# Reading phonon triangles and field–displacement plots

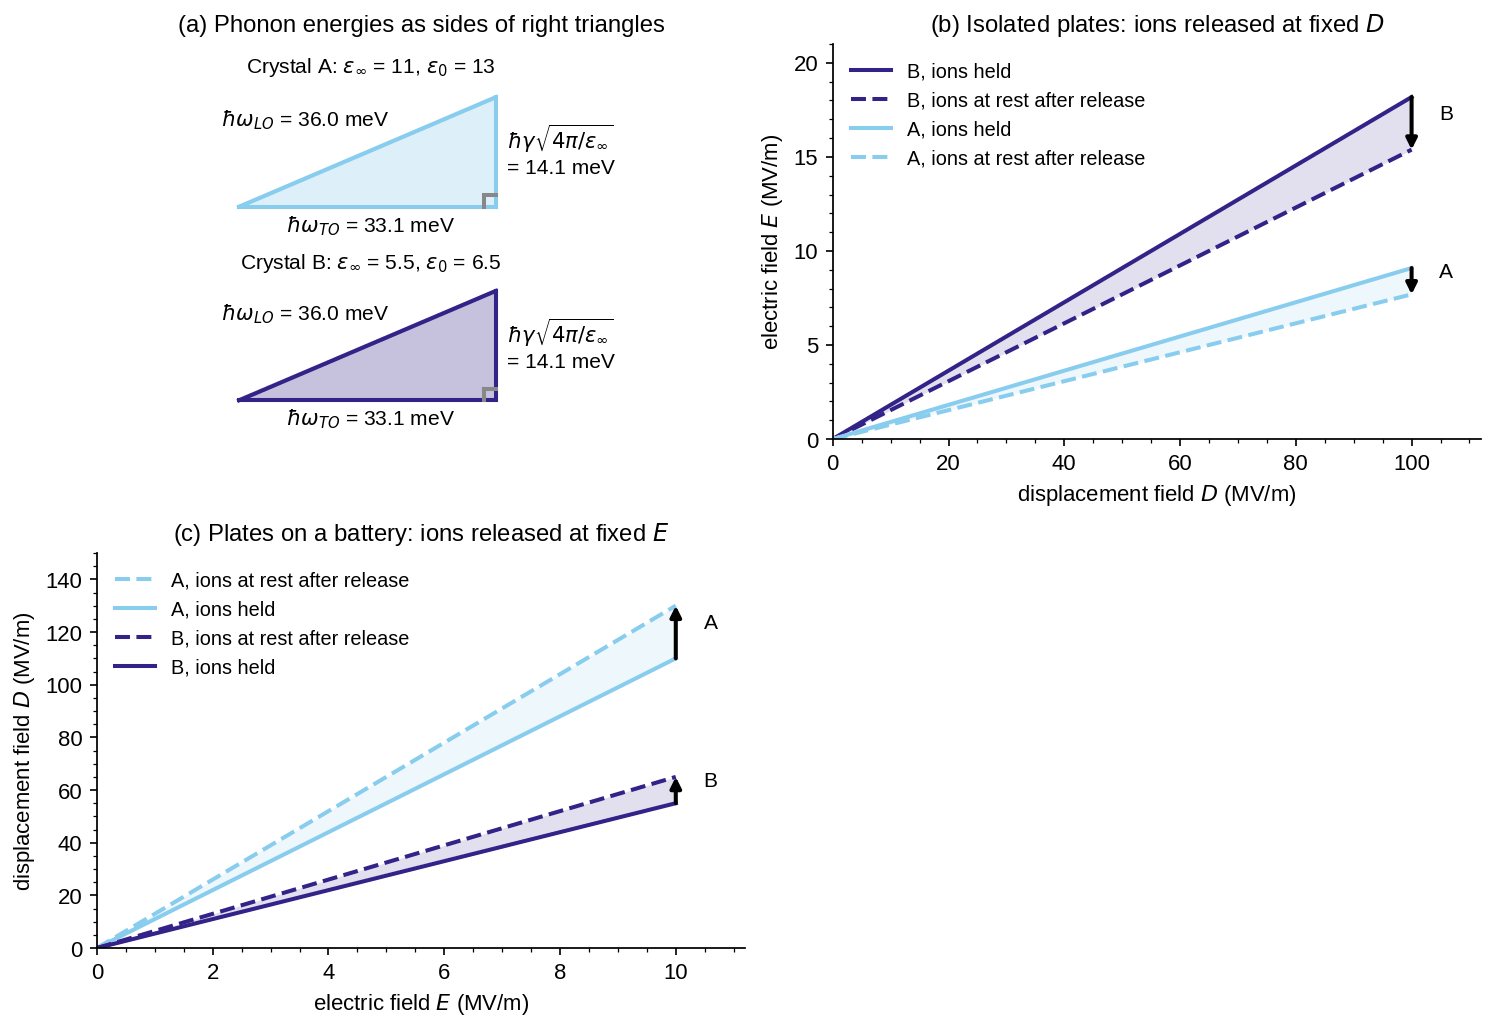

A polar crystal has a longitudinal optical phonon (LO) at 36.0 meV and a transverse one (TO) at 33.1 meV. Two explanations are on offer for the gap between them:

- **Strong dipoles, strong screening.** Moving ions create a large polarisation, and the crystal's electrons screen much of its field.
- **Weak dipoles, weak screening.** The ions create less polarisation, but the electrons screen it less.

Crystals A and B embody these explanations. They are model crystals with round parameters, not real materials. Each is cubic, with two ions per cell and a single undamped polar mode. We'll use the figure to plan a measurement that tells them apart.

## 1. Read the triangles: what is already known?

In panel (a), the horizontal leg is the TO energy and the hypotenuse is the LO energy. The vertical leg shows what the electric field adds. In a longitudinal wave, the displaced ions produce a field that pulls them back and stiffens the motion. Squared frequencies add, hence the right angle.

The label on the vertical leg contains two unknowns. The constant $\gamma$ is the polarisation per unit of (mass-scaled) ionic displacement at zero field, so it measures dipole strength. The permittivity $\epsilon_\infty$ describes the response of the electrons alone.

Compare the two triangles side by side. Equal vertical legs mean equal $\gamma^2/\epsilon_\infty$, not equal $\gamma$. More precise phonon energies would sharpen the triangle, but would not separate the two factors.

## 2. Read the arrows: what does each experiment hold fixed?

In panels (b) and (c), solid lines describe ions held in place, and dashed lines describe ions that have moved to their new rest positions. The static permittivity $\epsilon_0$ belongs to the dashed lines. $D$ is given in field units, that is, divided by the vacuum permittivity.

The axes are swapped between the panels, so slopes mean different things: $1/\epsilon$ in (b), $\epsilon$ in (c).

Start with (c), where a battery fixes $E$. Each arrow is the extra $D$ supplied by the ions, and its length is

$$(\epsilon_0-\epsilon_\infty)E=\frac{4\pi\gamma^2}{\omega_{TO}^2}E .$$

Both crystals have the same $\omega_{TO}$ and the arrows stand at the same $E$. The ratio of their lengths is therefore the ratio of the two $\gamma^2$. Read both lengths from the vertical axis, divide, and take the square root: the dipole strengths differ by a factor of about 1.4. The longer arrow marks the strong-dipole crystal.

Now find the longer arrow in (b). It belongs to the other crystal. Here the charge on the plates fixes $D$, and weak electronic screening leaves a larger field for the ions to reduce.

## 3. Test a possible measurement before doing it

Suppose you planned to measure only the *fractional* fall in voltage when the ions relax between isolated plates. Read the ends of the arrows in (b):

- B: $15.4/18.2\approx0.85$
- A: $7.7/9.1\approx0.85$

The arrows have different lengths, yet the fractions agree. They must, because the remaining fraction is $\epsilon_\infty/\epsilon_0$, which equals $(\omega_{TO}/\omega_{LO})^2$. The experiment would measure the triangle again.

| Measured quantity | Separates A from B? |
|---|---|
| LO and TO energies | No |
| Fractional voltage fall at fixed $D$ | No |
| Absolute slope of any one line in (b) or (c), with its ion condition known | Yes |

One absolute permittivity is enough. The phonon energies supply the rest.

## 4. Plan the deciding measurement

The solid lines are a good target. Ions need not be clamped mechanically: a field that oscillates much faster than the phonons gives them no time to follow. Use infrared light with a photon energy far above 36 meV, but well below the energy of electronic excitations. In this transparent range, the refractive index is $n\approx\sqrt{\epsilon_\infty}$.

The predictions are:

- strong dipoles, strong screening: $n\approx\sqrt{11}\approx3.3$
- weak dipoles, weak screening: $n\approx\sqrt{5.5}\approx2.3$

An uncertainty of 0.1 in $n$ would be ample to decide between them. If the result fits neither value, put $\epsilon_\infty=n^2$ into the vertical leg and solve for $\gamma$.

## 5. Add a control

Next, measure the capacitance in a slowly varying field to obtain $\epsilon_0$. "Slow" means far below the phonon frequency. The dashed lines assume fixed strain, so for a piezoelectric crystal the frequency must also lie above the sample's mechanical resonances, where its shape cannot follow.

The triangle predicts

$$\frac{\epsilon_0}{\epsilon_\infty}=\left(\frac{36.0}{33.1}\right)^2\approx1.18 .$$

This ratio cannot choose between A and B, but it checks the model used to interpret the index. A clear mismatch could come from a second polar mode, an unwanted strain response, or an error in one of the permittivities.

## 6. Say what the answer would change

An added electron carries a fixed charge, so it resembles the isolated plates in (b). Its squared coupling to a long-wavelength LO phonon is proportional to $\omega_{LO}(1/\epsilon_\infty-1/\epsilon_0)$. With equal $\omega_{LO}$, the arrows in (b) give the comparison directly: the squared coupling in B is twice that in A. An index near 2.3 would thus identify the crystal with the weaker ionic dipoles and the stronger electron–phonon coupling.